# Why does a three-beam image of equal lines and spaces have a normalised log-slope of 8?

**Question.** A binary mask with equal lines and spaces is imaged with coherent light on axis, and the lens passes the diffraction orders 0 and ±1. I have been told that the intensity at the nominal line edge is then 1/4 of the clear-field value, and that the normalised image log-slope (NILS) is 8 whatever the pitch. Where do these two numbers come from? And what do they give for EUV light of wavelength 13.5 nm, a numerical aperture of 0.33 and a pitch of 50 nm at the wafer, if the mask is idealised as thin?

---

**Answer.** Both numbers follow from the Fourier coefficients $a_0$ and $a_1$ of the mask. The problems below build the image one step at a time, and the last one puts in your values.

**Model and conventions**

- One plane wave of wavelength $\lambda$ lights the mask on axis. The field is a scalar.
- The thin mask multiplies the field amplitude by $t(x)$, which is 1 in the spaces (bright) and 0 in the lines (dark).
- All lengths are given at wafer scale. The pitch is $p$, and $x=0$ is the centre of a space, so the nominal edges of that space are at $x=\pm p/4$.
- The pupil transmits with factor 1 up to $|\sin\theta|=\mathrm{NA}$ and with factor 0 beyond. The image is in focus, in vacuum.
- Intensity is normalised so that a mask with $t=1$ everywhere gives $I=1$.

## Problem 1: the diffraction amplitudes

Write $t(x)=\sum_m a_m e^{2\pi i m x/p}$ and find $a_m$.

**Solution.** Over one period, $t$ equals 1 for $|x|<p/4$ and 0 elsewhere. For $m\neq 0$ this gives

$$a_m=\frac1p\int_{-p/4}^{p/4}e^{-2\pi i m x/p}\,dx=\frac{\sin(\pi m/2)}{\pi m}.$$

For $m=0$ the integral is the open fraction of the period, $a_0=\tfrac12$. The amplitudes needed later are

$$a_0=\frac12,\qquad a_{1}=a_{-1}=\frac1\pi .$$

For even $m\neq0$ the sine vanishes, so these orders carry no light. The next orders with light in them are $m=\pm3$.

## Problem 2: which orders reach the wafer?

For which numerical apertures do the orders 0 and ±1 form the image alone?

**Solution.** Let the lens reduce the mask by a factor $M$. The period on the mask is then $Mp$, and order $m$ leaves it at $\sin\theta_{\text{mask}}=m\lambda/(Mp)$. The Abbe sine condition for a lens free of aberrations multiplies this sine by $M$, so at the wafer

$$\sin\theta_m=\frac{m\lambda}{p}.$$

The first orders pass if $\lambda/p\le\mathrm{NA}$. The second orders are empty by Problem 1, so the next ones to keep out are the third. The condition is therefore

$$\frac{\lambda}{p}\le \mathrm{NA}<\frac{3\lambda}{p}.$$

## Problem 3: the image

Find $I(x)$ when this condition holds.

**Solution.** Each order that passes adds its plane wave, with its amplitude unchanged by the pupil:

$$E(x)=a_0+a_1e^{2\pi i x/p}+a_{-1}e^{-2\pi i x/p}=\frac12+\frac2\pi\cos\frac{2\pi x}{p}.$$

The field is real, and the intensity is its square:

$$\boxed{I(x)=\left[\frac12+\frac2\pi\cos\frac{2\pi x}{p}\right]^2}$$

Multiplying out, with $\cos^2\varphi=\tfrac12(1+\cos2\varphi)$, gives

$$I(x)=\frac14+\frac{2}{\pi^2}+\frac2\pi\cos\frac{2\pi x}{p}+\frac{2}{\pi^2}\cos\frac{4\pi x}{p}.$$

The term of period $p$ comes from order 0 interfering with the first orders. The term of period $p/2$ comes from the two first orders interfering with each other.

## Problem 4: the edge and its log-slope

Find the intensity at $x=p/4$ and the NILS there, defined with the nominal space width $w_0=p/2$ as

$$\mathrm{NILS}=w_0\left|\frac{d\ln I}{dx}\right|_{x=p/4}.$$

**Solution.** At the edge $\cos(2\pi x/p)=\cos(\pi/2)=0$. The two first orders cancel, and the zero order is left by itself:

$$E(p/4)=a_0=\frac12,\qquad I(p/4)=\frac14 .$$

For the slope, keep $a_0$ and $a_1$ as letters for a moment. Since $I=E^2$,

$$\frac{d\ln I}{dx}=\frac{2E'}{E},\qquad E'(p/4)=-\frac{4\pi a_1}{p}.$$

The zero order sets the denominator and the first orders set the numerator, so

$$\mathrm{NILS}=\frac p2\cdot\frac{2}{a_0}\cdot\frac{4\pi a_1}{p}=4\pi\,\frac{a_1}{a_0}.$$

With $a_1/a_0=2/\pi$ this becomes

$$\boxed{\mathrm{NILS}=8}$$

The pitch has cancelled: the log-slope itself has magnitude $16/p$, and the width that normalises it is $p/2$. Wavelength and NA enter through the condition of Problem 2, which decides whether these three beams form the image.

## Problem 5: what happens inside the dark line?

Find the minima of $I$ and its value at the line centre $x=p/2$.

**Solution.** The intensity is a square, so it has its minimum value of zero wherever $E=0$:

$$\cos\frac{2\pi x}{p}=-\frac\pi4,\qquad x_0=\frac{p}{2\pi}\arccos\!\left(-\frac\pi4\right).$$

A second zero lies at $p-x_0$, on the other side of the line centre. Between the two zeros the field is negative. It is most negative at $x=p/2$, where the intensity therefore has a local maximum:

$$I(p/2)=\left(\frac2\pi-\frac12\right)^2 .$$

This is 0.0187 of the clear-field intensity. The dark line thus has a weak bright ridge along its centre and a zero on either side of it.

Squaring the field turns its negative part between the two zeros into this ridge. The plot shows $E$ and $I$ over one period, from one space centre to the next, for equal lines and spaces imaged with the orders 0 and ±1 alone. The ridge at $x=p/2$ is very low beside the peaks at the space centres, and at both nominal edges the curves pass through $E=1/2$ and $I=1/4$.

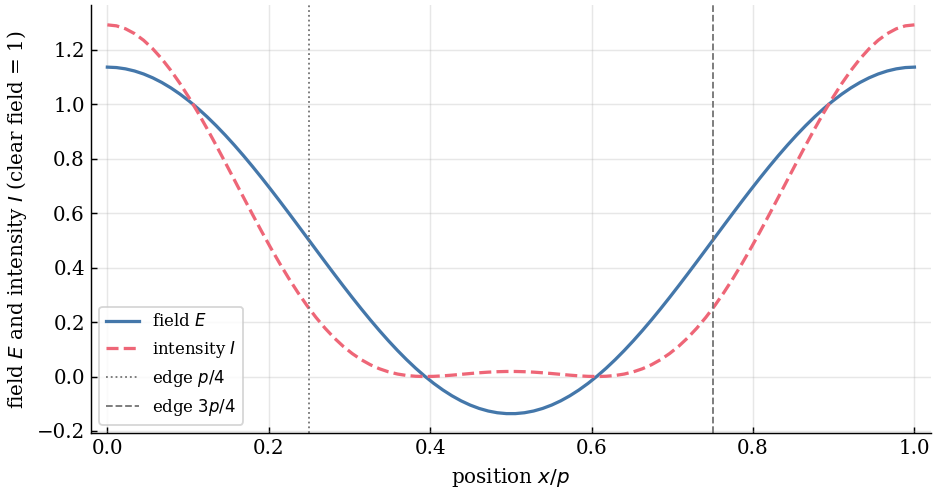

## Problem 6: how does the printed space respond to dose?

Let a space open wherever $s\,I(x)>\tfrac14$, where $s$ is the dose relative to nominal. At $s=1$ the printed width is then $w_0=p/2$. Find the width $w(s)$ and its first-order change.

**Solution.** Suppose that $1/(4s)$ lies between the ridge height $I(p/2)$ and the peak $I(0)$. The ridge then stays closed, and the edge lies where $E$ is positive. Taking the positive root of $s\,E^2=\tfrac14$ gives $E=1/(2\sqrt s)$, hence

$$w(s)=\frac p\pi\arccos\!\left[\frac\pi4\left(\frac1{\sqrt s}-1\right)\right].$$

For a small change of dose, $d\ln s+d\ln I=0$ at the moving edge. Each edge therefore shifts outwards by $w_0\,d\ln s/\mathrm{NILS}$. With two edges per space,

$$dw=\frac{2w_0}{\mathrm{NILS}}\,d\ln s=\frac{p}{8}\,d\ln s .$$

For a given nominal width $w_0$, a larger NILS means a smaller change of width for the same relative change of dose.

## Problem 7: your EUV case

Apply all this to $\lambda$ = 13.5 nm, NA = 0.33 and $p$ = 50 nm. Also find the space width at a relative dose of $s$ = 1.05.

**Solution.** First check the beams. The first orders arrive at $\sin\theta_1$ = 0.270, inside the aperture of 0.33. The third orders would need a sine of 0.810, which lies outside it. The condition of Problem 2 holds, so the three-beam image applies:

| Quantity | Formula | Value |
|---|---|---|
| Nominal edge position | $p/4$ | 12.5 nm |
| Intensity at the edge | $a_0^2$ | 1/4 |
| Magnitude of the log-slope at the edge | $16/p$ | 0.320 nm⁻¹ |
| NILS | $4\pi a_1/a_0$ | 8 |
| Peak intensity, space centre | $(1/2+2/\pi)^2$ | 1.29 |
| First zero | $x_0$ | 19.7 nm |
| Ridge intensity, line centre | $(2/\pi-1/2)^2$ | 0.0187 |

The peak exceeds the clear-field value of 1. At the space centre the three beams add in phase, and their amplitudes sum to $\tfrac12+\tfrac2\pi>1$.

Now the dose. At $s$ = 1.05 the effective threshold $1/(4s)$ is 0.238, between the ridge and the peak, so the formula of Problem 6 applies. The space widens from 25 nm to 25.30 nm, a change of 0.301 nm. The first-order estimate, with $d\ln s$ replaced by $s-1$, is 0.312 nm, slightly more than the full result.

**So, in short:** the edge intensity is 1/4 because the first orders cancel there and leave an amplitude of 1/2. The NILS is 8 because it equals $4\pi a_1/a_0$, and equal lines and spaces fix $a_1/a_0$ at $2/\pi$. Your EUV case meets the three-beam condition, so both numbers hold for it within the thin-mask scalar model.